# Stress relaxation of an aluminium film on silicon: response to changed conditions

## Question

An Al film with (111) texture lies on a thick Si substrate. It has been cooled to 100 °C and is held there for 10⁵ s. At the start of the hold its equibiaxial tensile stress is 180 MPa. The film relaxes by thermally activated glide. The model has three assumed parameters: an activation volume $V$ of 1 nm³, a plastic strain rate at the start of the hold of 10⁻⁷ s⁻¹, and a barrier at zero stress $Q$ of 2.1 eV.

Predict how the stress drop during the hold and the final stress respond to each change below. Reason first, then calculate. Each change starts from the base case.

- **A.** The initial stress is higher by 10 MPa.
- **B.** The texture is (100) instead of (111), with the same initial stress and the same rate law.
- **C.** The activation volume is halved, with the same initial stress and initial strain rate.
- **D.** The hold is warmer by 10 K, with the same initial stress.
- **E.** The hold is warmer by 10 K because the cooling stops that much earlier.

## Solution: the relaxation law

**Conventions and premises.** Tension is positive. The symbol $\sigma$ is the equibiaxial film stress, and $\varepsilon_p$ is the plastic strain in any in-plane direction. The substrate is rigid, so at constant temperature the total in-plane strain is fixed. The volume $V$ is conjugate to $\sigma$: the barrier falls by $V\sigma$, and the factor that resolves $\sigma$ on the slip systems is contained in $V$. Forward glide alone is counted at first; the last section tests this premise. The rate law is

$$\dot\varepsilon_p=\nu\,\exp\!\left(-\frac{Q-V\sigma}{kT}\right),$$

with $\nu$ independent of temperature and stress.

**Integration.** With fixed total strain, plastic extension replaces elastic extension, so $\dot\sigma=-M\dot\varepsilon_p$, where $M$ is the biaxial modulus. Write $s=kT/V$ and let $r_0$ be the strain rate at the initial stress $\sigma_0$. Then

$$\dot\sigma=-M r_0\,e^{(\sigma-\sigma_0)/s}
\quad\Rightarrow\quad
\frac{d}{dt}\,e^{-(\sigma-\sigma_0)/s}=\frac{M r_0}{s}.$$

The right side is constant. Integration from $\sigma=\sigma_0$ at $t=0$ gives

$$\sigma(t)=\sigma_0-s\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{s}{M r_0}=\frac{kT}{M V r_0}.$$

The stress drop is therefore

$$D=s\ln(1+q),\qquad q=\frac{t}{t_0}=\frac{M r_0 t}{s}.$$

**Two properties used below.** First, $D$ grows with $M$ and with $r_0$. Second, $D$ grows with $s$ at fixed $M r_0 t$, because

$$\frac{\partial D}{\partial s}=\ln(1+q)-\frac{q}{1+q}>0\quad\text{for } q>0.$$

The inequality holds since $\ln(1+q)$ is the integral of $1/(1+u)$ from 0 to $q$, and the integrand is at least $1/(1+q)$ there.

**Biaxial modulus.** For a (111) film under unit in-plane strain, let the normal strain exceed the in-plane strain by $d$. In cubic axes every diagonal strain is $1+d/3$ and every off-diagonal tensor strain is $d/3$. With $B=C_{11}+2C_{12}$, the diagonal stresses are $B(1+d/3)$ and the off-diagonal ones are $2C_{44}d/3$. The free surface requires zero normal stress:

$$B\left(1+\frac d3\right)+\frac{4C_{44}d}{3}=0
\quad\Rightarrow\quad d=-\frac{3B}{B+4C_{44}}.$$

The in-plane stress is the diagonal minus the off-diagonal component, which equals $-2C_{44}d$. Hence

$$M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.$$

For a (100) film, zero normal stress gives a normal strain $-2C_{12}/C_{11}$, and so

$$M_{100}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The compiled room-temperature constants of Al (Blaschke) are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The model uses them unchanged at the hold temperatures. They give $M_{111}$ = 114 GPa and $M_{100}$ = 98.8 GPa.

**Base case.** The stress scale is $s$ = 5.15 MPa, and $t_0$ = 454 s. The hold has $q$ = 220. The stress drops by 27.82 MPa and ends at 152.18 MPa.

## Change A: higher initial stress

**Reasoning.** The higher stress accelerates glide exponentially, so the film starts higher but relaxes faster. The solution can be written as

$$\sigma(t)=-s\ln\!\left(e^{-\sigma_0/s}+\frac{M\nu e^{-Q/kT}}{s}\,t\right).$$

The initial stress enters through the first term in the bracket, whose share shrinks as $t$ grows. For a small change,

$$\frac{\partial\sigma(t)}{\partial\sigma_0}=\frac{1}{1+t/t_0}.$$

The final stress must rise, but by less than the initial stress did. For a finite increase $\delta$, the final difference is

$$\sigma_A(t)-\sigma(t)=s\ln\frac{1+q}{e^{-\delta/s}+q}<s\ln\!\left(1+\frac1q\right)<\frac{s}{q}.$$

The bound does not contain $\delta$. It predicts a final difference below 0.023 MPa.

**Calculation.** The initial rate is multiplied by $e^{\delta/s}$ = 6.97, and $t_0$ falls to 65.2 s. The drop becomes 37.80 MPa. The final stress is higher than in the base case by 0.020 MPa.

**Answer A.** The drop increases by nearly the whole added stress, and the final stress rises slightly.

## Change B: (100) texture

**Reasoning.** Since $M_{100}<M_{111}$, a given plastic strain releases less stress. The drop becomes smaller and the final stress higher. The response is weaker than proportional, because a film that has relaxed less keeps a higher glide rate. With $m=M_{100}/M_{111}$,

$$\sigma_B(t)-\sigma(t)=s\ln\frac{1+q}{1+mq}<s\ln\frac1m .$$

The inequality follows from $m(1+q)<1+mq$ for $m<1$. The predicted increase in final stress is below 0.715 MPa.

**Calculation.** The modulus is lower by 13.0 %, and $t_0$ rises to 522 s. The drop is 27.11 MPa, which is 2.56 % less than in the base case. The final stress is higher by 0.712 MPa.

**Answer B.** The drop decreases, by a smaller fraction than the modulus.

## Change C: half the activation volume

**Reasoning.** The initial slope $\dot\sigma(0)=-M r_0$ contains no $V$ when $r_0$ is fixed, so both films start to relax at the same speed. Afterwards the glide rate of the film with smaller $V$ falls less for each megapascal lost. Its drop is therefore larger.

Halving $V$ doubles both $s$ and $t_0$. The ratio of the drops is

$$\frac{D_C}{D}=\frac{2\ln(1+q/2)}{\ln(1+q)}.$$

It is below 2 because $1+q/2<1+q$. It is above 1 because $(1+q/2)^2=1+q+q^2/4>1+q$. The drop thus increases, but it does not double.

**Calculation.** The new scale is 10.3 MPa, and $t_0$ is 908 s. The drop is 48.54 MPa, or 1.74 times the base value. The final stress is 131.46 MPa.

**Answer C.** The drop increases by a factor between 1 and 2, and the final stress falls.

## Change D: warmer hold at the same initial stress

**Reasoning.** Heating acts in two ways. It raises the initial strain rate, because the remaining barrier $Q-V\sigma_0$ is positive, and it raises $s=kT/V$. By the two properties of $D$, both increase the drop.

For the size, differentiate $D$ at fixed $\sigma_0$, with $r_0=\nu e^{-(Q-V\sigma_0)/kT}$:

$$\frac{\partial D}{\partial\ln T}=D+\frac{q}{1+q}\left(\frac QV-\sigma_0-s\right).$$

Multiplied by $\Delta T/T$, this first-order estimate predicts an additional drop of 4.78 MPa.

**Calculation.** With $T'=T+\Delta T$, the initial rate changes by the factor

$$\exp\!\left[\frac{Q-V\sigma_0}{k}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 2.21. The scale becomes 5.29 MPa, and $t_0$ falls to 211 s. The drop is 32.60 MPa, an increase of 4.79 MPa. The final stress is 147.40 MPa.

**Answer D.** The drop increases, and the final stress falls by the same amount.

## Change E: warmer hold after less cooling

**Reasoning.** Al contracts more than Si on cooling, so cooling adds tension. If the last part of the cooling is elastic, stopping it earlier by $\Delta T$ leaves the lower initial stress

$$\sigma_{0E}=\sigma_0-M\,\Delta\alpha\,\Delta T,\qquad \Delta\alpha=\alpha_{\mathrm{Al}}-\alpha_{\mathrm{Si}}.$$

Heat speeds up glide, while the lost stress slows it down. Inserting $\sigma_{0E}$ and $T'$ into the rate law gives

$$\ln\frac{r_{0E}}{r_0}=\frac{\Delta T}{kT'}\left[\frac{Q-V\sigma_0}{T}-V M\,\Delta\alpha\right].$$

The sign of the bracket decides. The compiled expansion coefficients at 293 K (Kaye and Laby Online) are 23.1 ppm/K for Al and 2.6 ppm/K for Si, and the model takes them as constant. The thermal term is 2.62 meV/K and the stress term is 14.5 meV/K. The stress term wins, so the warmer film starts to glide more slowly.

Let $\rho=r_{0E}/r_0<1$. The drop then lies between two bounds:

$$D+s\ln\rho\;<\;D_E\;<\;\frac{T'}{T}\,s\ln(1+\rho q).$$

The lower bound uses $1+\rho q>\rho(1+q)$ and the growth of $D$ with $s$. The upper bound uses $\ln(1+\rho q\,T/T')<\ln(1+\rho q)$. The bounds are 9.24 MPa and 10.28 MPa, both below the base drop.

The final stress follows from changes A and D. At the warmer temperature, a film that starts lower also ends lower, so case E ends below case D. Case D ends below the base case. The final stress in case E is therefore lower than in the base case although the film relaxes less.

**Calculation.** The initial stress is 156.73 MPa, and the rate factor $\rho$ is 0.0272. The time $t_0$ rises to 1.72 × 10⁴ s. The drop is 10.16 MPa, and the final stress is 146.57 MPa.

**Answer E.** The drop decreases, and the final stress falls as well. The response of the drop has the opposite sign to that in change D.

How do the changes act in the course of the hold? The film stress is plotted against hold time for changes A, C, D and E and for the base case, which has 100 °C, $\sigma_0$ = 180 MPa, $V$ = 1 nm³, $r_0$ = 10⁻⁷ s⁻¹ and $Q$ = 2.1 eV. Curve A merges with the base curve and curve E is approached by curve D from above, while curve C starts together with the base curve and ends lowest.

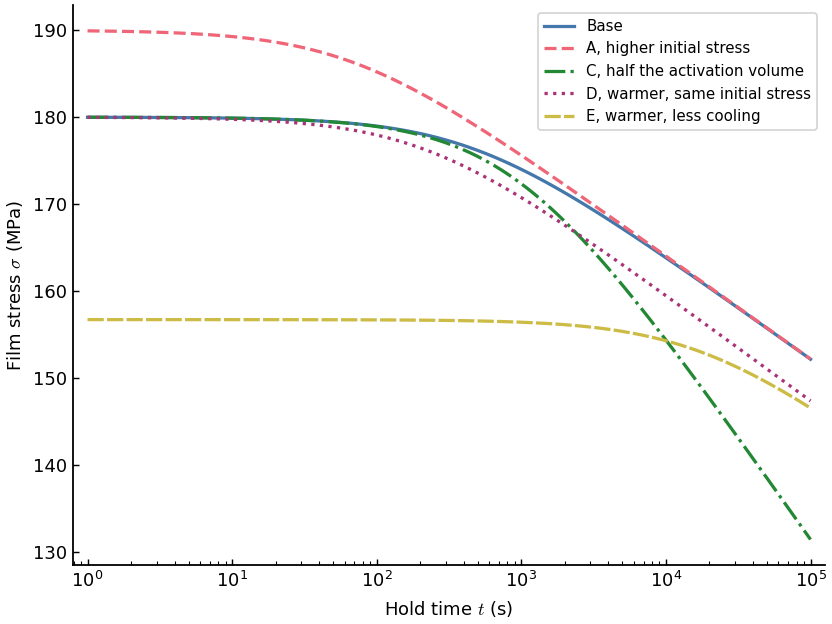

## Summary of the model results

| Case | $t_0$ (s) | Drop (MPa) | Final stress (MPa) | Change in final stress (MPa) |
|---|---:|---:|---:|---:|
| Base | 454 | 27.82 | 152.18 | – |
| A: higher initial stress | 65.2 | 37.80 | 152.20 | 0.02 |
| B: (100) texture | 522 | 27.11 | 152.89 | 0.71 |
| C: half the activation volume | 908 | 48.54 | 131.46 | -20.72 |
| D: warmer, same initial stress | 211 | 32.60 | 147.40 | -4.79 |
| E: warmer, less cooling | 1.72 × 10⁴ | 10.16 | 146.57 | -5.61 |

## Test of the forward-glide premise

Let reverse glide have the same prefactor and a barrier $Q+V\sigma$. The ratio of reverse to forward rate is then

$$\frac{\dot\varepsilon_{\mathrm{rev}}}{\dot\varepsilon_{\mathrm{fwd}}}=e^{-2V\sigma/kT}.$$

It grows as the stress falls, so its largest value in each hold occurs at the end. Reverse glide slows the relaxation, and the stress with reverse glide included stays at or above the values in the table. The ratio computed from the tabulated final stress is therefore an upper bound for the whole hold. Among the six cases it is largest in case C, where it is 8.3 × 10⁻¹². Reverse glide thus reduces the net strain rate by at most this fraction in every case, and the predicted signs rest on forward glide.